# Why a field adds a correlation term to the vacancy's variance

**Q: Can I get the variance of $z$ by averaging (rate × displacement²) over the sites, or does this lattice need a correction?**

**A:** With a field on, it needs one, and you can get its size by counting arrows.

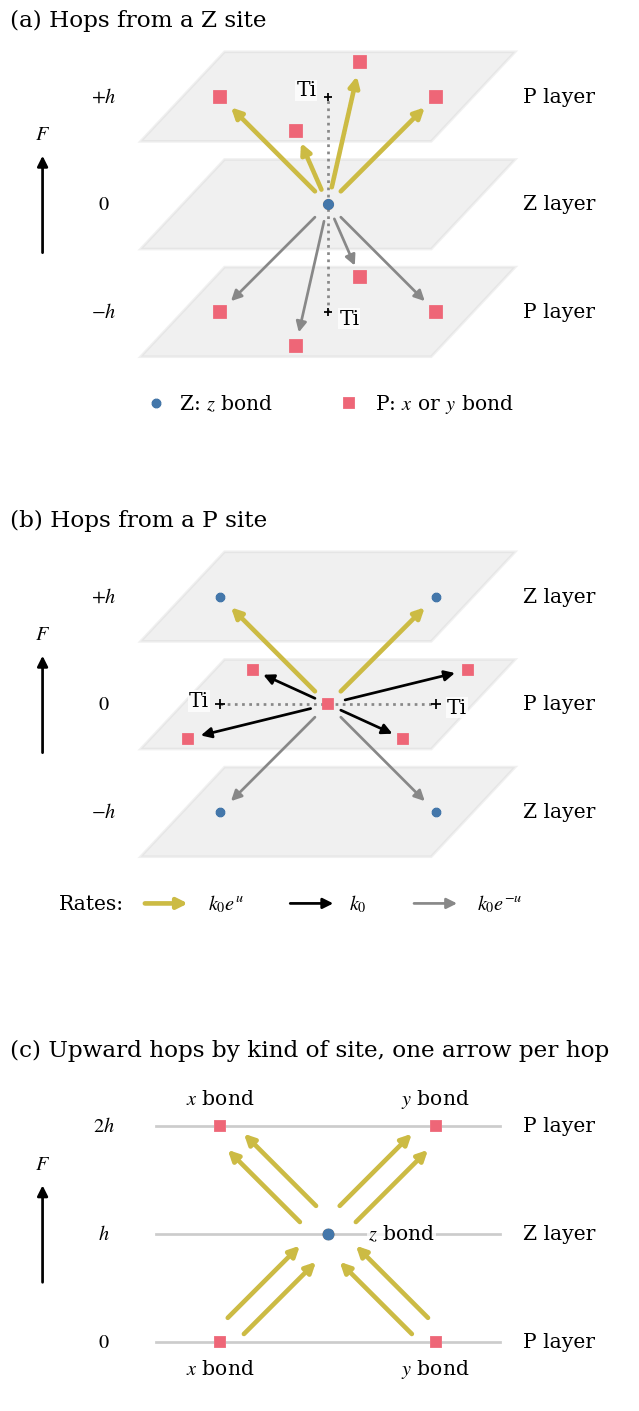

These are oxygen-vacancy hops in a model of cubic BaTiO₃ with equal site energies. Here $u$ is half the energy drop over one layer spacing $h$, divided by the thermal energy.

Start with (a) and (b). Compare the yellow arrows leaving Z with those leaving P, then do the same for grey. Both counts have the same ratio, so the field cannot shift the balance between the layers: the vacancy spends 1/3 of its time on Z at any $u$. The same ratio makes Z the faster site, with a drift exceeding P's by $4k_0h\sinh u$.

Now (c). The three bond directions are equally occupied, so all its arrows are equally frequent. Count those ending on the blue dot and those ending on the top row. That gives the chance of being on Z *just after* an upward hop, and it exceeds 1/3 by 1/6. Downward hops give the same excess.

So an upward or downward hop is followed, on average, by some extra forward drift, until the site type is forgotten at the rate $12k_0\cosh u$ (all Z→P and P→Z rates added):

$$\frac16\cdot\frac{4k_0h\sinh u}{12k_0\cosh u}=\frac{h}{18}\tanh u .$$

After an upward hop this reinforces the step; after a downward hop it opposes it. Level hops have no step along $z$ to reinforce or oppose. Upward hops are more frequent than downward ones, so the variance grows. At long times the correction, relative to your simple average, is

$$\frac{\tanh^2u}{9}.$$

At $u=1.5$ that is 9%, so include it. It can never exceed 1/9. At zero field it vanishes: yellow and grey rates become equal, neither site type drifts, and remembering the site no longer tells you which way the vacancy will go.